# Level spacings: Wigner surmise, Poisson law and their crossovers

## 1. Conventions and scales

- In a field-free atom, parity and $J$ are conserved. Without spin–orbit coupling so are $L$ and $S$, and configuration interaction mixes levels that share all four labels. Such a set of levels is a **sequence**. Each level is counted once, regardless of $M_J$.
- Spectra are taken as stationary, with constant mean spacing $\bar\Delta$. A nearest-neighbour spacing $\Delta$ is written $s=\Delta/\bar\Delta$. Its density obeys $\int_0^\infty P\,ds=\int_0^\infty sP\,ds=1$.
- A spectrum of one parity and one $J$ contains $n$ sequences with level fractions $f_i$. Define $m_k=\sum_i f_i^k$, so that $m_1=1$.
- The model has two energies: $\bar\Delta$, and the rms spin–orbit element $v$ between coupled sequences.

Dimensional analysis gives the density in energy as

$$p(\Delta)=\frac{1}{\bar\Delta}\,P(s;f_i,\lambda),\qquad \lambda=\frac{v}{\bar\Delta}.$$

Sections 2–4 set $\lambda=0$.

Let $E(s)$ be the probability that a randomly placed interval of length $s$ holds no level. A gap of length $t>s$ offers it a range $t-s$ of positions, so

$$E(s)=\int_s^\infty (t-s)P(t)\,dt .\tag{1}$$

Hence $P=E''$, the probability of a spacing above $s$ is $-E'(s)$, and $\langle s^2\rangle=2\int_0^\infty E\,ds$.

## 2. One sequence: the Wigner surmise

Take a real symmetric matrix

$$H=\begin{pmatrix}a&c\\c&b\end{pmatrix},\qquad \Delta=\sqrt{(a-b)^2+4c^2}.$$

The entries are independent Gaussians of zero mean, with variance $2\sigma^2$ for $a$ and $b$, and $\sigma^2$ for $c$. Then $a-b$ and $2c$ both have variance $4\sigma^2$, and $\Delta$ is the radius in an isotropic Gaussian plane:

$$p(\Delta)=\frac{\Delta}{4\sigma^2}\,e^{-\Delta^2/8\sigma^2},\qquad \bar\Delta=\sqrt{2\pi}\,\sigma .$$

Rescaling removes $\sigma$:

$$P_W(s)=\frac{\pi}{2}\,s\,e^{-\pi s^2/4},\qquad E_W(s)=\operatorname{erfc}\frac{\sqrt\pi\,s}{2}.\tag{2}$$

The **surmise** is the premise that a long sequence has this spacing law.

- Small $s$: $P_W=\frac{\pi}{2}s\,[1-\pi s^2/4+O(s^4)]$. The linear repulsion is the area element of the plane: a degeneracy needs both $a=b$ and $c=0$.
- Large $s$: $-E_W'=e^{-\pi s^2/4}$, and $E_W\sim\frac{2}{\pi s}e^{-\pi s^2/4}$.
- The variance is $4/\pi-1$.

## 3. Independent levels: the Poisson law

Drop $K$ levels independently and uniformly on a length $K$. Then $E=(1-s/K)^K$, and $K\to\infty$ gives

$$E_P(s)=P_P(s)=e^{-s}.\tag{3}$$

At small $s$, $P_P=1-s+O(s^2)$: there is no repulsion. The variance is 1.

The function $\ln(P_W/P_P)=\ln(\pi s/2)+s-\pi s^2/4$ is concave, positive at $s=1$, and tends to $-\infty$ at both ends. The laws therefore cross twice, at $s=$ 0.473 and 2.00. Repulsion moves probability from both extremes into this window.

## 4. Superposed sequences

Assume independent sequences, each obeying (2) with its own mean spacing $\bar\Delta/f_i$. An interval is empty when every sequence leaves it empty:

$$E(s)=\prod_{i=1}^n E_W(f_is).\tag{4}$$

### Small spacing

Insert $E_W(u)=1-u+\pi u^3/12+O(u^5)$:

$$E=1-s+e_2s^2+\left(\frac{\pi m_3}{12}-e_3\right)s^3+O(s^4).$$

Here $e_2=\sum_{i<j}f_if_j=(1-m_2)/2$ and $e_3=\sum_{i<j<k}f_if_jf_k=(1-3m_2+2m_3)/6$. Differentiate twice:

$$P(s)=1-\sum_i f_i^2+c_1s+O(s^2),\qquad c_1=3m_2-1-\left(2-\frac{\pi}{2}\right)m_3.\tag{5}$$

So $P(0)=1-\sum_i f_i^2$ is the probability that two levels drawn at random belong to different sequences.

### One dominant sequence

Take fractions $1-\epsilon$ and $\epsilon$, and put $q=\epsilon(1-\epsilon)$. Then $m_2=1-2q$ and $m_3=1-3q$, so

$$P=2q+\frac{\pi}{2}(1-3q)\,s+O(s^2).$$

For $\epsilon\ll1$ the two terms are equal at $s\simeq4\epsilon/\pi$. Below this spacing the intruding levels hide the repulsion.

### Many equal sequences

For $f_i=1/n$, $c_1=-1+3/n-(2-\pi/2)/n^2$. It vanishes at $n=(3+\sqrt{1+2\pi})/2=$ 2.85. Thus $P$ starts by rising for one or two sequences, and by falling for three or more.

From $\ln E_W(u)=-u-u^2/2+O(u^3)$,

$$\ln E=-s-\frac{s^2}{2n}+O\!\left(\frac{s^3}{n^2}\right).$$

At fixed $s$ and large $n$ this gives

$$P=e^{-s}\left[1-\frac{s^2-4s+2}{2n}+O(n^{-2})\right].\tag{6}$$

The Poisson law is the limit $n\to\infty$. The approach is not uniform: the correction to $\ln E$ reaches order one at $s\simeq\sqrt{2n}$.

### Large spacing

When every $f_is\gg1$, insert the tail of $E_W$ into (4). The leading term of $E''$ comes from differentiating the Gaussian:

$$P\sim\left(\frac{\pi m_2s}{2}\right)^2e^{-\pi m_2s^2/4}\prod_i\frac{2}{\pi f_is}.\tag{7}$$

For finite $n$ the tail is Gaussian. Its exponent equals the Poisson exponent $s$ at $s_G=4/(\pi m_2)$, which is $4n/\pi$ for equal fractions.

## 5. Nearly good $L$ and $S$

The spin–orbit operator has rank 1 in both orbital and spin space. By the Wigner–Eckart theorem its elements vanish unless $|L-L'|\le1$ and $|S-S'|\le1$. Split $\sum_{i\ne j}f_if_j=1-m_2$ into a weight $A$ of pairs that meet this rule and a weight $B$ of the rest.

Premises of the pair model, with energies in units of $\bar\Delta$:

- $s\ll1$ and $\lambda\ll1$, and each close pair is an isolated two-level system.
- Spin–orbit elements within a sequence are already included in that sequence.
- The unperturbed separation $x\ge0$ has a flat density: $A$ for coupled pairs, $B$ for uncoupled ones.
- The coupling $w$ is Gaussian and independent of $x$, with zero mean and variance $\lambda^2$.

A coupled pair has $s=\sqrt{x^2+4w^2}$, so $dx/ds=s/\sqrt{s^2-4w^2}$. Average over $|2w|<s$, substituting $2w=s\sin\theta$:

$$P=B+A\,G,\qquad G=\frac{s}{2\sqrt{2\pi}\,\lambda}\int_{-\pi/2}^{\pi/2}e^{-s^2\sin^2\theta/8\lambda^2}\,d\theta .$$

In terms of the modified Bessel function $I_0$,

$$G=\sqrt{2\pi z}\;e^{-z}I_0(z),\qquad z=\frac{s^2}{16\lambda^2}.\tag{8}$$

The factor $G$ depends on the single ratio $s/\lambda=\Delta/v$.

- For $s\ll\lambda$, $e^{-z}I_0=1-z+O(z^2)$ gives $G\simeq\sqrt{\pi/8}\,(s/\lambda)\,[1-s^2/16\lambda^2]$. Linear repulsion returns.
- For $s\gg\lambda$, expanding $dx/ds$ gives $G\simeq1+2\lambda^2/s^2$. The pairs pushed out of the dip appear as an excess.

The two leading terms meet at

$$s_c=\sqrt{8/\pi}\,\lambda,\qquad \Delta_c=\sqrt{8/\pi}\,v .\tag{9}$$

The width of the dip in energy is independent of the level density. For $A>0$ the limits do not commute: taking $\lambda\to0$ first gives $P(0)=A+B$, while taking $s\to0$ first gives $B$.

## 6. Numbers for an iron-group model

Take odd-parity $J=1$ levels of interacting configurations $3d^3n'p$, with the electron count of neutral Ti. Assume stationary, independent sequences whose fractions are those of one such configuration.

The $d^3$ parent terms are $^4\mathrm P$, $^4\mathrm F$, $^2\mathrm P$, $^2\mathrm D$ (twice), $^2\mathrm F$, $^2\mathrm G$ and $^2\mathrm H$. Couple the $p$ electron to each and keep the terms that contain $J=1$:

| Term | $^1\mathrm P$ | $^3\mathrm S$ | $^3\mathrm P$ | $^3\mathrm D$ | $^5\mathrm P$ | $^5\mathrm D$ | $^5\mathrm F$ |
|---|---|---|---|---|---|---|---|
| Levels | 3 | 2 | 4 | 6 | 1 | 2 | 1 |

Dividing by the total of 19 gives $m_2=$ 0.197 and $m_3=$ 0.0474. The initial slope is $c_1=$ −0.430, and the tail scale is $s_G=$ 6.47.

At $\lambda=0$, equations (1)–(4) give, for each spectrum at unit mean spacing:

| Spectrum | $P(0)$ | Probability of $s<$ 0.2 | Probability of $s>$ 3 | Variance |
|---|---|---|---|---|
| One sequence | 0 | 0.0309 | 8.51 × 10⁻⁴ | 0.273 |
| Seven sequences | 0.803 | 0.152 | 0.0316 | 0.723 |
| Poisson | 1 | 0.181 | 0.0498 | 1 |

In every column the mixture is nearer to Poisson than to Wigner, although each of its sequences repels. Sorting by parity and $J$ without $L$ and $S$ thus hides most of the repulsion in this model.

The seven-sequence density starts at $P(0)=$ 0.803 and falls much like the Poisson law, whereas that of one sequence rises from zero and exceeds the Poisson law between the marked spacings $s=$ 0.473 and 2.00. The curves show $P(s)$ at $\lambda=0$ and unit mean spacing, from (2), (3) and the second derivative of (4) with the level fractions of the seven terms above.

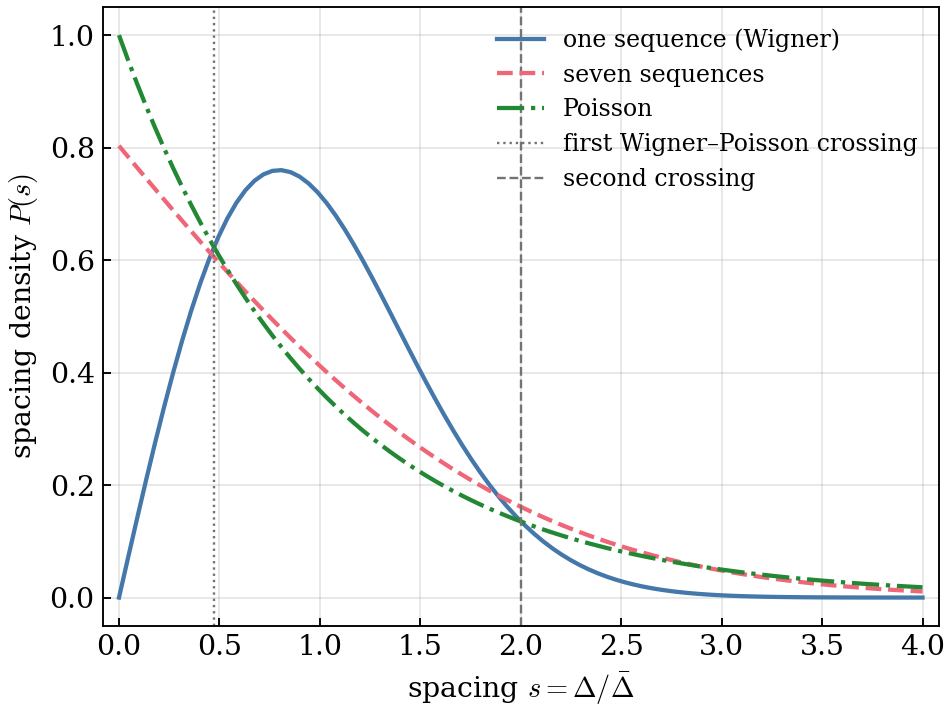

Now assume $\bar\Delta=$ 50 meV and $v=$ 2.5 meV, so that $\lambda=$ 0.0500. The following results belong to the model.

- The selection rule gives $A=$ 0.609 and $B=$ 0.194. In the pair model, coupling lowers $P(0)$ from 0.803 to 0.194.
- The dip has width $s_c=$ 0.0798, or $\Delta_c=$ 3.99 meV.
- The pair-model probability of a spacing below $s_c$ falls from $(A+B)s_c=$ 0.0641 to $Bs_c+A\int_0^{s_c}G\,ds=$ 0.0380.
- At fixed $v$, $s_c$ grows in proportion to the level density. It would reach 1 at a density 12.5 times higher, so the premise $\lambda\ll1$ requires densities well below that.